Student: Take the chain Cu²⁺/Cu⁺/Cu in a bath that deposits copper lines. Cu²⁺ gains one electron at standard potential E₁, and Cu⁺ gains the next at E₂. The steps follow each other, so the potential for Cu²⁺ straight to Cu should be E₁ + E₂.

Lecturer: What adds along a path is free energy, and a potential is free energy per charge. Let me set up a model with three states and nothing else, so that we can check each claim.

The metal is a pure solid with activity 1, and a piece of it stands in the bath. The two ions form an ideal dilute solution of fixed volume, with standard concentration 1 mol/L. There are no ligands and no other redox partners. All potentials are reduction potentials against the standard hydrogen electrode, and the formation free energies of Cu, H₂ and H⁺ are set to zero. The temperature is 298.15 K. I assume E₁ = 0.15 V and E₂ = 0.50 V, so the numbers that follow are the model's and not measured properties of copper.

Student: Where does free energy enter?

Lecturer: Through ΔG = −nFE for a reduction by n electrons. Let G_N be the standard molar free energy of the state with oxidation number N. The two steps say

G₁ − G₂ = −F E₁
G₀ − G₁ = −F E₂, with G₀ = 0.

Hence G₁ = F E₂ and G₂ = F (E₁ + E₂). Divided by F, these are the volt equivalents:

N = 0, Cu: 0 V
N = 1, Cu⁺: 0.50 V
N = 2, Cu²⁺: 0.650 V

Student: There is my sum, in the last row.

Lecturer: Your sum is the volt equivalent of Cu²⁺. The direct reduction Cu²⁺ + 2e⁻ → Cu moves two electrons, so its potential is

E(Cu²⁺/Cu) = G₂/(2F) = (E₁ + E₂)/2 = 0.325 V.

Student: Then the rule is to take the mean. Why do people bother with weights?

Lecturer: Because here both steps move one electron, which hides the weights. Take a general chain A/B/C, written from the highest oxidation number on the left to the lowest on the right, with one atom of the element in each species. Step A → B takes n₁ electrons at E₁, and step B → C takes n₂ electrons at E₂. Adding the free energies gives

G_A − G_C = F (n₁E₁ + n₂E₂).

The direct step takes n₁ + n₂ electrons, so

E(A/C) = (n₁E₁ + n₂E₂)/(n₁ + n₂).

That is Luther's rule. Keep our two assumed potentials but let n₁ = 1 and n₂ = 2. The rule gives 0.383 V, whereas the plain mean is still 0.325 V.

Student: Fine. Now the Frost diagram. You plot G_N/F against N, and you tell me that Cu⁺ is unstable because its point is too high. Too high compared with what? Cu²⁺ is higher still.

Lecturer: Compared with a mixture that has the same mean oxidation number. Cu⁺ cannot turn into Cu²⁺ alone, because the electron has to go somewhere. With no other redox partner, it goes to a second Cu⁺:

2 Cu⁺ → Cu²⁺ + Cu.

Per copper atom, the products have the free energy (G₂ + G₀)/2. On the diagram this is the point at N = 1 on the straight line, the chord, from Cu to Cu²⁺. Its height is 0.325 V, and Cu⁺ lies at 0.50 V. The gap is

h/F = E₂ − (E₁ + E₂)/2 = (E₂ − E₁)/2 = 0.175 V.

Student: So the sign of E₂ − E₁ decides.

Lecturer: Yes, and you can read it from the slopes. The segment from Cu to Cu⁺ has slope E₂, and the segment from Cu⁺ to Cu²⁺ has slope E₁. If E₂ > E₁, the slope drops as N grows, and the middle point lies above the chord. In the chain as written, E₂ stands to the right of Cu⁺ and E₁ to the left. That is the test: E(right) > E(left) means disproportionation at standard activities.

For the general chain the same subtraction gives

h = F (E₂ − E₁) n₁n₂/(n₁ + n₂).

The weights change the size of the gap but leave its sign to E₂ − E₁.

Student: You have shown that standard free energies favour the products. A real mixture also has entropy of mixing. Why should I trust an equilibrium constant that you read from a plot?

Lecturer: Then let us minimise the free energy of the mixture. Write x and y for the concentrations of Cu⁺ and Cu²⁺ divided by 1 mol/L. Start with Cu⁺ alone at x = q. Each Cu²⁺ that forms uses up two Cu⁺, so x + 2y = q. With g₁ = G₁/RT and g₂ = G₂/RT, the free energy per volume, in units of RT times 1 mol/L, is

g = x (g₁ + ln x − 1) + y (g₂ + ln y − 1).

The deposited metal adds nothing, because G₀ = 0. Now vary y with x = q − 2y:

dg/dy = g₂ + ln y − 2 (g₁ + ln x) = 0.

The second derivative is 1/y + 4/x, which is positive, so this is the one minimum. It gives

y/x² = K, with ln K = 2g₁ − g₂ = F (E₂ − E₁)/RT.

The entropy of mixing is in the logarithms on the left. The standard free energies fix the right-hand side, and ln K = 2h/RT is twice the gap on the plot in units of RT.

Student: Give me the numbers.

Lecturer: ln K = 13.6 and K = 8.25 × 10⁵. Insert y = Kx² into x + 2y = q, and you have 2Kx² + x = q. The positive root, written as the fraction of Cu⁺ that survives, is

x/q = 2/(1 + √(1 + 8Kq)).

For a start at 0.01 mol/L, the surviving fraction is 0.00776. The bath then holds 7.76 × 10⁻⁵ mol/L of Cu⁺ and 0.00496 mol/L of Cu²⁺.

Student: The metal touches both ions. Which couple sets its potential?

Lecturer: Both, and they agree. The Nernst equation for Cu⁺/Cu gives E = E₂ + (RT/F) ln x. For Cu²⁺/Cu⁺ it gives E = E₁ + (RT/F) ln(y/x). Setting them equal returns y/x² = K. In our bath both give 0.2568 V.

Student: I still object to the word "unstable". Some Cu⁺ survives, so your diagram exaggerates.

Lecturer: The diagram compares standard states, and the surviving fraction depends on Kq. Half of the Cu⁺ survives when 1 + √(1 + 8Kq) = 4, which means Kq = 1. In this model that is a starting concentration of 1/K, or 1.21 × 10⁻⁶ mol/L. Below it more than half survives, and above it less than half.

The reason is in dg/dy. Two dissolved ions become one dissolved ion and a piece of solid, so dilution favours the side with more dissolved ions.

The starting concentration q runs along the logarithmic axis of the plot, and the curve gives the surviving fraction x/q at 298.15 K with E₁ = 0.15 V and E₂ = 0.50 V. Nearly all the Cu⁺ survives at the dilute end, half of it at q = 1/K, and very little at the concentrated end.

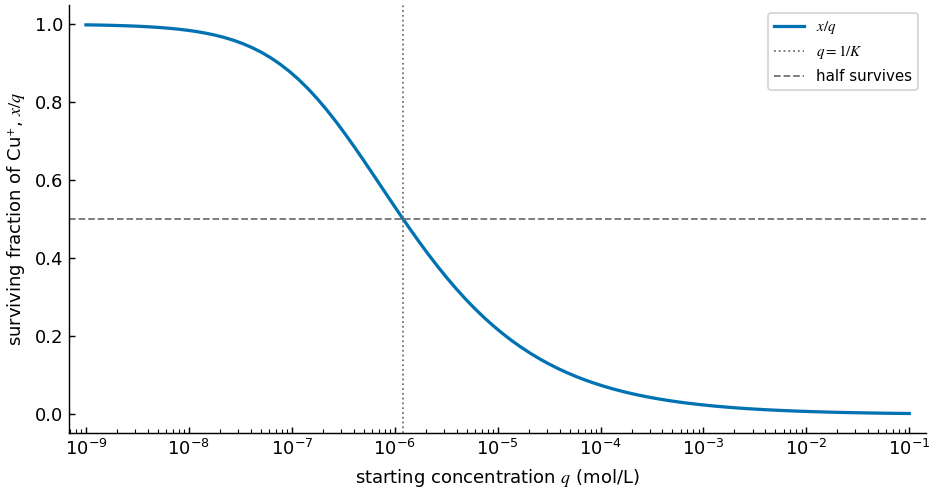

Student: And if I swap the two potentials, Cu⁺ is stable and nothing happens?

Lecturer: Almost. Swapping them replaces K by 1/K = 1.21 × 10⁻⁶, and the middle point drops below the chord. But as y → 0, the term ln y sends dg/dy to −∞, so the first trace of Cu²⁺ still lowers the free energy. From the same starting concentration, the fraction of Cu⁺ lost is 2.4 × 10⁻⁸. "Stable" means that the reaction runs backwards when all activities are 1. It does not mean that y is zero.

Student: Now the general constant. I have seen ln K = nF(E₂ − E₁)/RT. But no electrons appear in 2 Cu⁺ → Cu²⁺ + Cu, so what is n?

Lecturer: The number of electrons handed from some B species to others in the equation as written. Each B that becomes A releases n₁ electrons, and each B that becomes C accepts n₂. The two totals must match. The smallest total that works with whole numbers is n = lcm(n₁, n₂), the least common multiple, and the equation is

(n/n₁ + n/n₂) B → (n/n₁) A + (n/n₂) C.

Its free energy change is

ΔG = (n/n₁) n₁F E₁ − (n/n₂) n₂F E₂ = −nF (E₂ − E₁),

and ln K = −ΔG/RT gives your formula. For copper n₁ = n₂ = 1, so n = 1, and we recover the constant from the minimisation.

Student: So with n₁ = 1 and n₂ = 2 I would get n = 2?

Lecturer: Yes. In the equation, three B become two A and one C. With our assumed potentials its constant is 6.80 × 10¹¹, the square of the copper-model value. The number n belongs to the equation: if you write 4 Cu⁺ → 2 Cu²⁺ + 2 Cu, then n = 2 there as well, and K is squared while the composition of the bath stays the same.

Student: Last objection. With three states I check one point against one chord. With more states, can I test each state against its two neighbours and stop?

Lecturer: If a state fails that test, it is unstable. If it passes, you are not finished. Take a made-up element X with N = 0, 1, 2, 3 and heights 0, 4, 5, 7 in a common unit. Look at N = 2. Its potential on the left is 7 − 5 = 2 and on the right 5 − 4 = 1, so it passes. Splitting into its neighbours would raise the total height from 10 to 11.

Student: Then it is stable.

Lecturer: Try 3 X(2) → 2 X(3) + X(0). The height falls from 15 to 14, so X(2) disproportionates after all, into states that are not both its neighbours.

The general test uses every mixture. Let pᵢ be the fractions of atoms in the states i, with Σpᵢ = 1 and Σpᵢ Nᵢ = N_B. The lowest value of Σpᵢ Gᵢ is the height of the lower convex hull at N_B. A state above the hull can lower its standard free energy by splitting, and a state at a corner of the hull cannot. A state on a straight edge between corners ties with the mixture of those corners.

Student: And in the copper model the hull has two possible shapes, apart from the tie.

Lecturer: Right. If E₁ > E₂, all three states are corners. If E₂ > E₁, the hull is the chord from Cu to Cu²⁺, and Cu⁺ lies above it. With three states there is one middle point and one chord, so the neighbour test and the hull test coincide.